# Cell shape and the energy of a charged cluster

A charged cluster repeated in a periodic cell, with a uniform neutralizing background, has a different energy from the same cluster alone; the change is called the shift. Two calculations for model clusters of fixed Gaussian charges are compared here. One gives the curvature of the lattice potential near a cluster, with the central charge's own $1/r$ removed. The other sums the electrostatic energy of the whole lattice.

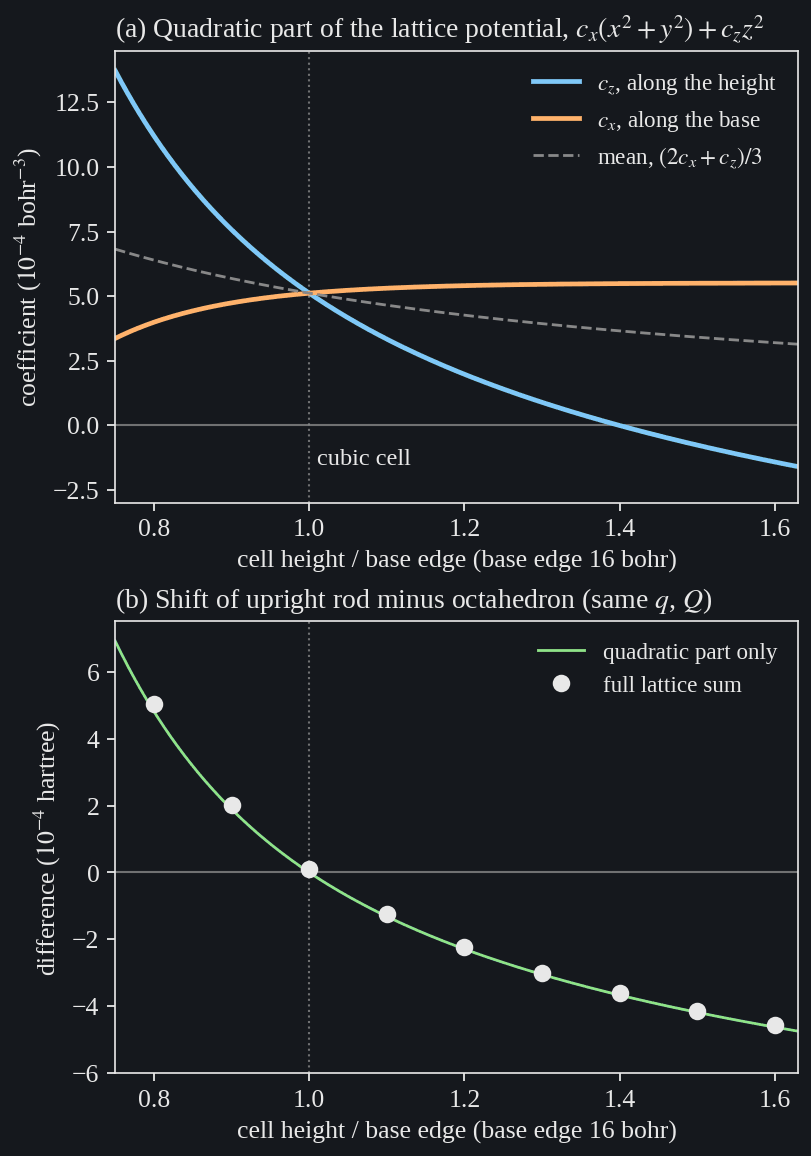

**Description.** Two panels, one above the other, share a horizontal axis: cell height divided by base edge, from 0.75 to 1.63. The square base stays at 16 bohr. A dotted vertical line at 1.0 marks the cubic cell.

Panel (a) shows curvature coefficients in $10^{-4}$ bohr$^{-3}$. The blue curve, $c_z$ (along the height), falls steeply from almost 14, crosses zero near 1.4 and ends near −1.6. The orange curve, $c_x$ (along the base), rises from about 3.4 and flattens near 5.5. A dashed grey curve, their mean over the three directions, falls gently from 6.8 to 3.1. All three meet at the cubic cell.

Panel (b) shows the shift of an upright rod minus that of an octahedron, in $10^{-4}$ hartree. A green curve, derived from the curvatures alone, falls from about 7 through zero at the cubic cell to nearly −5. Nine white dots, from the full lattice sum, follow it closely; the leftmost sits slightly above it.

**Meaning.** Both clusters have charge $q=1$ e and the same total spread, $Q=\int\rho r^2\,d^3r=4$ e bohr², where $\rho$ is the charge density. The grey curve multiplies $Q$, so its contribution cancels in the difference. What remains is the direction of the spread, measured by the traceless quadrupole $\Theta_{zz}$: 2 e bohr² for the rod, 0 for the octahedron. In atomic units,

$$\Delta E\approx\frac{q\,\Theta_{zz}}{3}\,(c_z-c_x)=\frac{2}{3}\,(c_z-c_x).$$

The gap between blue and orange above therefore sets the height of the green curve below.

At 1.4 the potential has no curvature along the rod, yet the energies differ. The octahedron has more of its spread sideways, where the curvature is about 5.5. The rod is lower by $\tfrac23\times5.5\approx3.7$, in units of $10^{-4}$ hartree.

The relation also runs backwards. At 1.2, blue minus orange is about −3.4. Take the height of the white dot directly below, multiply by three and divide by −3.4: the result is close to 2, the rod's quadrupole in e bohr², recovered from energies and the cell's geometry.

In the cubic cell the gap closes by symmetry, and this route to the quadrupole closes with it. The dot there lies just above zero, lifted by terms beyond the quadratic part.